# Response of the critical defect fraction in an implanted crystal

## Question

A model crystal with the diamond structure stands for a germanium layer implanted at 80 K or at a room temperature of 300 K. The implant leaves a fraction $c$ of the lattice sites defective. The defects do not interact, and each has the assumed formation energy $E_f=$ 2.0 eV. The amorphous phase lies above the perfect crystal by the assumed free energy $g_{ac}=$ 0.12 eV per atom, taken as independent of temperature except in part (d).

Find the critical fraction $c^*$ above which the amorphous phase is the more stable one. Then predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change starts from the original model.

- **(a)** The temperature rises from 80 K to 300 K.
- **(b)** $g_{ac}$ rises by 10 % at fixed temperature.
- **(c)** $E_f$ rises by 10 % at fixed temperature.
- **(d)** The amorphous phase has an excess entropy $\sigma k$ per atom, with the assumed value $\sigma=$ 0.3, and the temperature rises as in (a).
- **(e)** Each defect has $w$ internal configurations of equal energy, with the assumed value $w=$ 4, instead of one.

## Solution

### Premises and criterion

Free energies are counted per lattice site from the perfect crystal at the same temperature. The pressure is zero, so Gibbs and Helmholtz energies coincide. A defect is a local rearrangement that conserves the number of atoms, so "per site" and "per atom" mean the same. A site holds at most one defect, all arrangements of the defects are equally probable, and $E_f$ does not depend on temperature.

For $n=cN$ defects on $N$ sites there are $\binom{N}{n}$ arrangements. Stirling's formula for large $N$ gives the mixing entropy per site as $kS(c)$, with

$$S(c)=-c\ln c-(1-c)\ln(1-c)>0 \quad (0<c<1).$$

The free energy of the defective crystal is therefore

$$f(c)=cE_f-kT\,S(c),$$

and the critical fraction satisfies $f(c^*)=g_{ac}$, or

$$c^*=\frac{g_{ac}}{E_f}+\frac{kT}{E_f}\,S(c^*). \qquad (1)$$

**There is one root.** For $0<g_{ac}<E_f$, the end values $f(0)=0$ and $f(1)=E_f$ lie on opposite sides of $g_{ac}$, so a root exists. The slope of $f$ is

$$\mu(c)=\frac{df}{dc}=E_f-kT\ln\frac{1-c}{c},$$

and substitution shows that $f=c\mu+kT\ln(1-c)$. At a root this gives

$$c^*\mu=g_{ac}-kT\ln(1-c^*)>g_{ac}>0. \qquad (2)$$

Every crossing is thus upward, and a continuous function cannot cross a level upward twice without a downward crossing between. Hence the root is unique. The crystal is the more stable phase for $c<c^*$, and the amorphous phase for $c>c^*$.

**Low temperature.** Since $0<S\le\ln 2$, equation (1) places $c^*$ above $c_0=g_{ac}/E_f$ by at most $kT\ln2/E_f$. It follows that $c^*\to c_0$ as $T\to0$, and that the mixing entropy raises $c^*$ at any $T>0$. Here $c_0=$ 0.0600.

### The response formula

Small changes that preserve $f(c^*)=g_{ac}$ obey

$$\mu\,dc^*=dg_{ac}-c^*\,dE_f+k\,S(c^*)\,dT. \qquad (3)$$

In logarithmic form, the three sensitivities are

$$\eta_g=\frac{\partial\ln c^*}{\partial\ln g_{ac}}=\frac{g_{ac}}{c^*\mu},\qquad
\eta_E=\frac{\partial\ln c^*}{\partial\ln E_f}=-\frac{E_f}{\mu},\qquad
\eta_T=\frac{\partial\ln c^*}{\partial\ln T}=\frac{kT\,S(c^*)}{c^*\mu}.$$

Their sum is zero, because (1) contains only the ratios $g_{ac}/E_f$ and $kT/E_f$: multiplying all three energies by one factor leaves $c^*$ unchanged. At 300 K the model has $\eta_g=$ 0.986, $\eta_E=$ −1.04 and $\eta_T=$ 0.0500.

### (a) Higher temperature

**Reasoning.** The defective crystal gains from its mixing entropy, while $g_{ac}$ stays fixed. At a given $c$ the crystal therefore becomes more stable relative to the amorphous phase, and more defects are needed to reach the crossing: $c^*$ rises. Putting $S(c_0)=$ 0.227 for $S(c^*)$ in (1) gives the estimate

$$\Delta c^*\approx\frac{k(T_2-T_1)}{E_f}S(c_0),$$

which is 0.00215.

**Calculation.** The roots of (1) are $c^*=$ 0.0608 at 80 K and $c^*=$ 0.0630 at 300 K. The rise is 0.00225, or 3.70 % of the value at the lower temperature. It exceeds the estimate because $S$ increases with $c$ below $c=1/2$, and both roots lie between $c_0$ and $1/2$.

### (b) Higher free energy of the amorphous phase

**Reasoning.** A less stable amorphous phase lets the crystal store more defect energy before the crossing, so $c^*$ rises. By (2), $\eta_g<1$. The relative rise in $c^*$ is therefore smaller than that in $g_{ac}$, here less than 10 %. The reason is that added defects also add mixing entropy, but the entropy per defect, $S(c)/c$, falls as $c$ grows. The entropy part of (1) thus grows less than in proportion.

**Calculation.** Solving (1) with the larger $g_{ac}$ gives a rise of 9.96 % at 80 K and 9.85 % at 300 K.

### (c) Higher formation energy

**Reasoning.** Each defect now costs more, so fewer of them use up the same free energy $g_{ac}$: $c^*$ falls. For $c^*<1/2$ the logarithm in $\mu$ is positive, hence $\mu<E_f$ and $\eta_E<-1$. The fall is steeper than the inverse proportion $c^*\propto1/E_f$, which alone would give a change of −9.09 %.

**Calculation.** Solving (1) with the larger $E_f$ gives a change of −9.17 % at 80 K and −9.39 % at 300 K. Both are larger in magnitude than the inverse proportion gives.

### (d) Higher temperature with an entropy of the amorphous phase

**Reasoning.** Now $g_{ac}(T)=h-\sigma kT$, where $h$ is the former value of $g_{ac}$, so that $c_0=h/E_f$. Both phases gain from heating, and the sign depends on which gains more. Equation (1) becomes

$$c^*=c_0+\frac{kT}{E_f}\,[S(c^*)-\sigma]. \qquad (4)$$

At $c=c_0$ the defective crystal lies above the amorphous phase by

$$f(c_0)-g_{ac}(T)=kT\,[\sigma-S(c_0)].$$

With $\sigma=$ 0.3 and $S(c_0)=$ 0.227 this difference is positive, so the crossing has already occurred and $c^*<c_0$. Since $S$ increases with $c$ in this range, $S(c^*)<S(c_0)<\sigma$. Equation (3) with $dg_{ac}=-\sigma k\,dT$ then gives

$$\frac{dc^*}{dT}=\frac{k\,[S(c^*)-\sigma]}{\mu}<0.$$

The response is opposite to that in (a). Replacing $S(c^*)$ by $S(c_0)$ in (4) gives the estimated change −6.92 × 10⁻⁴.

**Calculation.** The roots of (4) are 0.0597 at 80 K and 0.0590 at 300 K. The change is −7.25 × 10⁻⁴, or −1.21 %.

The sign changes at $\sigma=S(c_0)$. For that value $c^*=c_0$ solves (4) at every temperature for which $g_{ac}(T)>0$, and heating leaves the critical fraction unchanged.

Without an excess entropy of the amorphous phase $c^*$ rises on heating, whereas with $\sigma=$ 0.3 it falls, as the plot of $c^*$ against temperature shows for fixed $E_f=$ 2.0 eV and $h=$ 0.12 eV. Both curves start from $c_0$ at low temperature and move away on opposite sides of the horizontal line, which is the case $\sigma=S(c_0)$.

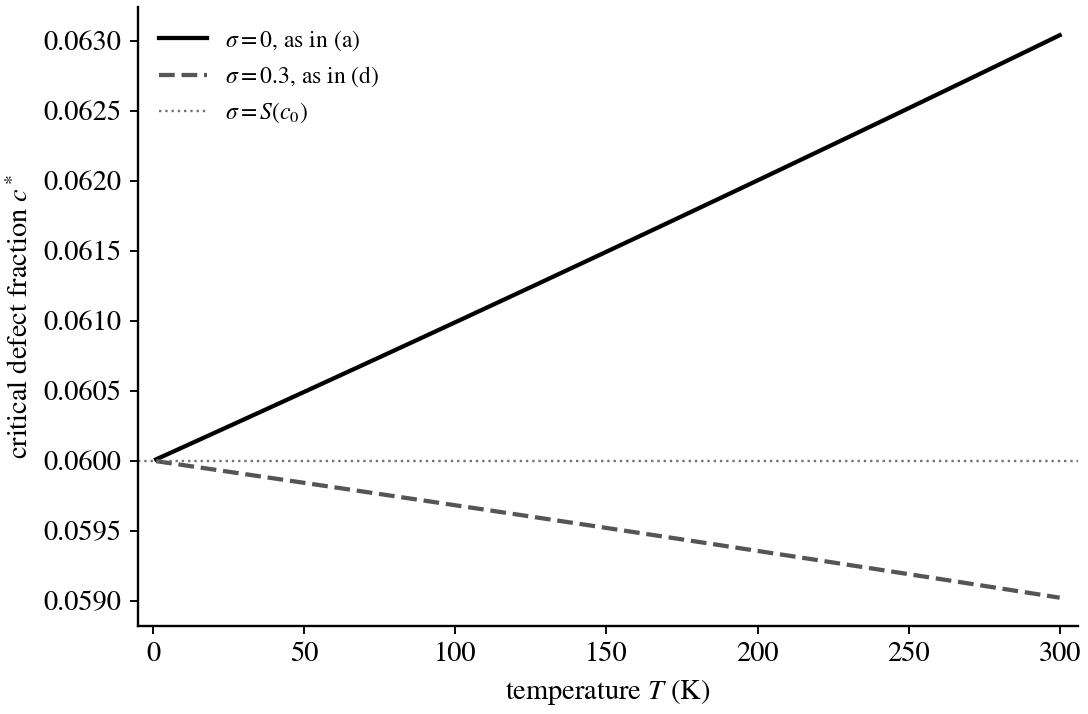

### (e) Internal configurations of a defect

**Reasoning.** The number of arrangements grows from $\binom{N}{n}$ to $\binom{N}{n}w^n$. This adds $k\ln w$ to the entropy for each defect, so the free energy becomes

$$f_w(c)=c\,(E_f-kT\ln w)-kT\,S(c).$$

The change acts as a reduction of $E_f$ by $kT\ln w$. By the argument of (c), a cheaper defect means a higher $c^*$. To first order in the reduction,

$$\frac{\Delta c^*}{c^*}\approx\frac{kT\ln w}{\mu},$$

which is 0.482 % at 80 K and 1.86 % at 300 K. The effect is larger at the higher temperature, where the same entropy is worth more free energy.

**Calculation.** The root of $f_w(c)=g_{ac}$ lies above that of (1) by 0.485 % at 80 K and by 1.89 % at 300 K.

### Summary of the answers

| Change | Sign for $c^*$ | Relative change |
|---|---|---|
| (a) 80 K to 300 K, fixed $g_{ac}$ | rises | 3.70 % |
| (b) larger $g_{ac}$, at 300 K | rises | 9.85 % |
| (c) larger $E_f$, at 300 K | falls | −9.39 % |
| (d) 80 K to 300 K, with $\sigma=$ 0.3 | falls | −1.21 % |
| (e) $w=$ 4 instead of 1, at 300 K | rises | 1.89 % |

These values belong to the model with its assumed energies and entropies.

**Consequence for the dose.** Suppose that each ion leaves the same number of surviving defects per site at both temperatures, so that $c=b\Phi$ with dose $\Phi$ and constant $b$. The critical dose is then $\Phi^*=c^*/b$. Under the conditions of (a), the dose at 300 K must be 1.04 times that at 80 K; under those of (d), the factor is 0.988.